KEEPING GaAs FREE OF GALLIUM DROPLETS DURING A GROWTH PAUSE

During a growth pause the gallium supply is off, and a hot GaAs surface loses gallium atoms and As₂ molecules while an As₂ flux F arrives. The goal is the smallest F that prevents liquid gallium from collecting. At a fixed temperature T it will turn out to be

F_L = A_L − G_L/2 if this is positive, and zero otherwise.

Here G_L and A_L are the evaporation fluxes of Ga and As₂ at the Ga-rich liquidus, the state in which solid GaAs coexists with Ga-rich liquid. Cover the text below each question until you have an answer.

1. Premises and conventions

All fluxes are positive numbers of particles per area and time. G counts evaporating Ga atoms; A and F count As₂ molecules, each carrying two As atoms.

(a) The vapour is ideal and contains Ga and As₂. Evaporated particles do not return.
(b) Every arriving particle is accommodated. The surface evaporates at its equilibrium rate, the rate that would balance arrivals from a vapour in equilibrium with it.
(c) GaAs has a fixed free energy g per Ga–As pair at temperature T. The surface region can hold a finite surplus of Ga over As, and a larger surplus means a higher Ga chemical potential μ.
(d) Interface energies are left out, and liquid forms without a nucleation barrier once the liquidus is passed.
(e) Any liquid patches are shallow, so that their surface area equals the area they cover.
(f) The pause starts without liquid, and F is low enough that no arsenic-rich phase condenses.

2. From pressure to evaporation flux

Let p be the equilibrium pressure of a species of mass m, and k the Boltzmann constant. The gas density is p/(kT). With the Maxwell distribution of the velocity component v towards the surface, the arrival flux is

J = [p/(kT)] ∫₀^∞ v √(m/(2πkT)) exp(−mv²/(2kT)) dv.

The integral equals √(kT/(2πm)), so

J = p/√(2πmkT).     (1)

By premise (b), this is also the evaporation flux.

Pause and predict: can G and A be chosen independently at a fixed temperature?

They cannot. Equilibrium with the solid requires μ + μ_As = g, and equilibrium with the dimer vapour requires μ_As₂ = 2μ_As = 2(g − μ). For an ideal gas, each pressure is proportional to exp(chemical potential/kT). Hence

p_Ga ∝ exp(μ/kT),   p_As₂ ∝ exp(−2μ/kT).

In the product p_Ga √p_As₂ the dependence on μ cancels. By equation (1) the fluxes obey

G √A = C,     (2)

where C depends on temperature alone. A surface richer in gallium has a larger G and a smaller A.

3. Where liquid becomes possible

Consider a liquid with As atomic fraction x < 1/2 and free energy g_liq(x) per atom. Making one atom's worth of this liquid from the surface costs

Δ = g_liq(x) − (1 − x)μ − x(g − μ)
  = g_liq(x) − xg − (1 − 2x)μ.

Pause and predict: does raising μ favour or hinder the liquid?

Since 1 − 2x is positive, Δ falls as μ rises. Let μ_L be the lowest μ at which Δ reaches zero for some x < 1/2. This is the Ga-rich liquidus. For μ < μ_L, every such liquid has Δ > 0 and cannot form. Because A decreases with μ, the droplet-free condition can be written as

A ≥ A_L, or equivalently G ≤ G_L.     (3)

At equality, the solid and the liquid coexist without a driving force between them.

4. Count the atoms

Let N be the number of Ga atoms minus the number of As atoms in the surface region, per area. Removing Ga–As pairs leaves N unchanged.

Pause and predict: write dN/dt before reading on, and watch the factor of two for the dimer.

Gallium changes at the rate −G. Arsenic changes at the rate 2(F − A). The difference is

dN/dt = −G − 2(F − A) = 2(A − F) − G.     (4)

Use equation (2) to remove G:

dN/dt = 2[Φ(A) − F],   Φ(A) = A − C/(2√A).     (5)

The derivative is

dΦ/dA = 1 + (C/4)/(A√A) > 0.     (6)

So Φ increases with A. At the liquidus C/√A_L = G_L, which gives

Φ(A_L) = A_L − G_L/2 = F_L.     (7)

5. Why this value is the threshold

Pause and predict: what is the sign of dN/dt at the liquidus if F exceeds F_L?

At A = A_L, equation (5) gives dN/dt = 2(F_L − F).

Case 1: F ≥ F_L. The surplus does not increase at the liquidus, so the surface is not driven past it. To check that liquid cannot grow there either, let the solid release d Ga–As pairs per area and time, and let liquid of As fraction x gain n atoms per area and time. Both phases evaporate with the fluxes G_L and A_L, because they share the same chemical potentials. The two element balances are

Ga:  d = G_L + (1 − x)n
As:  d = 2(A_L − F) + xn.

Subtracting the second from the first and solving for n gives

n = [2(A_L − F) − G_L]/(1 − 2x) = 2(F_L − F)/(1 − 2x).     (8)

With x < 1/2, n is zero at F = F_L and negative above it. Liquid cannot accumulate in either situation.

Case 2: 0 ≤ F < F_L. Throughout the droplet-free range A ≥ A_L, so equation (6) gives Φ(A) ≥ F_L. Therefore

dN/dt ≥ 2(F_L − F) > 0.

The surplus rises at no less than this fixed positive rate. Its capacity is finite, so the liquidus is reached in a finite time. Equation (8) then gives n > 0, and liquid grows.

The two cases prove that, for F_L > 0, the minimum incident flux is

F_min = A_L − G_L/2.     (9)

If F_L ≤ 0, every F ≥ 0 belongs to case 1, and the minimum is zero. Both situations are covered by F_min = max(0, A_L − G_L/2).

6. The congruent temperature

Pause and predict: without incident As₂, which flux ratio removes Ga and As in equal numbers?

Equal loss means G/A = 2. The congruent temperature T_c is defined here as the temperature at which this equality holds at the Ga-rich liquidus:

G_L(T_c) = 2A_L(T_c).     (10)

Substitution into equation (7) gives F_L(T_c) = 0. The threshold vanishes at T_c.

To find on which side of T_c an As₂ flux is needed, define R = 2A_L/G_L. Then F_L = A_L(1 − 1/R), so protection is needed when R > 1. Suppose the liquidus pressures follow

p_i(T) = p_i(T₀) exp[−(E_i/k)(1/T − 1/T₀)],     (11)

with constant energies E_As₂ > E_Ga and a reference temperature T₀. The factors √T from equation (1) cancel in the ratio:

R(T) = R(T₀) exp[−((E_As₂ − E_Ga)/k)(1/T − 1/T₀)].     (12)

R rises with T. Under this pressure law the surface needs incident As₂ above T_c and needs none at or below it. Setting R = 1 yields

1/T_c = 1/T₀ + k ln R(T₀)/(E_As₂ − E_Ga).     (13)

7. Numerical illustration: a GaAs model under As₂

Take a growth pause at T = T₀ = 1000 K. The particle masses are 69.72 amu for Ga and 149.84 amu for As₂. The liquidus pressures are assumed parameters of the model:

p_Ga = 0.0006 Pa,   p_As₂ = 0.0015 Pa.

The energies in equation (11) are also assumed: E_Ga = 2.8 eV and E_As₂ = 3.9 eV. All results below belong to this model.

Step 1. Equation (1) converts the pressures into fluxes:

G_L = 5.99 × 10¹⁴ cm⁻² s⁻¹ (Ga atoms)
A_L = 1.02 × 10¹⁵ cm⁻² s⁻¹ (As₂ molecules).

Pause and predict: is an As₂ flux needed at this temperature?

Step 2. The ratio is R = 2A_L/G_L = 3.41. It exceeds one, so the answer is yes. Equation (9) gives

F_min = A_L − G_L/2 = 7.22 × 10¹⁴ cm⁻² s⁻¹ (As₂ molecules).

Step 3. If the As₂ flux is switched off, equation (4) gives the rate at which surplus gallium appears at the liquidus:

2F_min = 1.44 × 10¹⁵ cm⁻² s⁻¹ (Ga atoms).

Step 4. Equation (13) places the model's congruent temperature at T_c = 912 K. This lies below the pause temperature, in agreement with the positive threshold.

The curves for A_L and G_L/2 cross at T_c, and there F_min leaves zero. They are drawn against the pause temperature, with the pressures following equation (11) from p_Ga = 0.0006 Pa and p_As₂ = 0.0015 Pa at T₀ = 1000 K, and with E_Ga = 2.8 eV and E_As₂ = 3.9 eV held fixed. Above the crossing, F_min equals the vertical gap between A_L and G_L/2, which widens as the surface gets hotter.

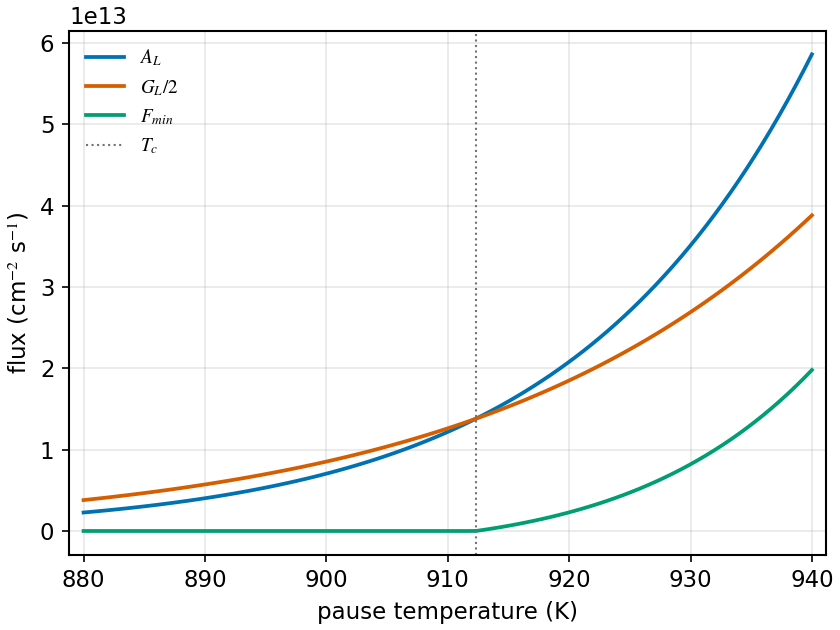

Pause and predict: if the incident flux is doubled to 2F_min, does the gallium loss halve?

Step 5. In the steady state dN/dt = 0. Write A = uA_L; equation (2) then gives G = G_L/√u. Dividing the balance A − G/2 = 2F_min by A_L gives

u − 1/(R√u) = 2(1 − 1/R).     (14)

The root is u = 1.64. The gallium loss becomes G_L/√u = 4.67 × 10¹⁴ cm⁻² s⁻¹, which is 0.780 of its value at the threshold. It falls by less than half.

For this model, an incident flux of at least 7.22 × 10¹⁴ As₂ molecules per cm² and second keeps the paused surface free of gallium droplets.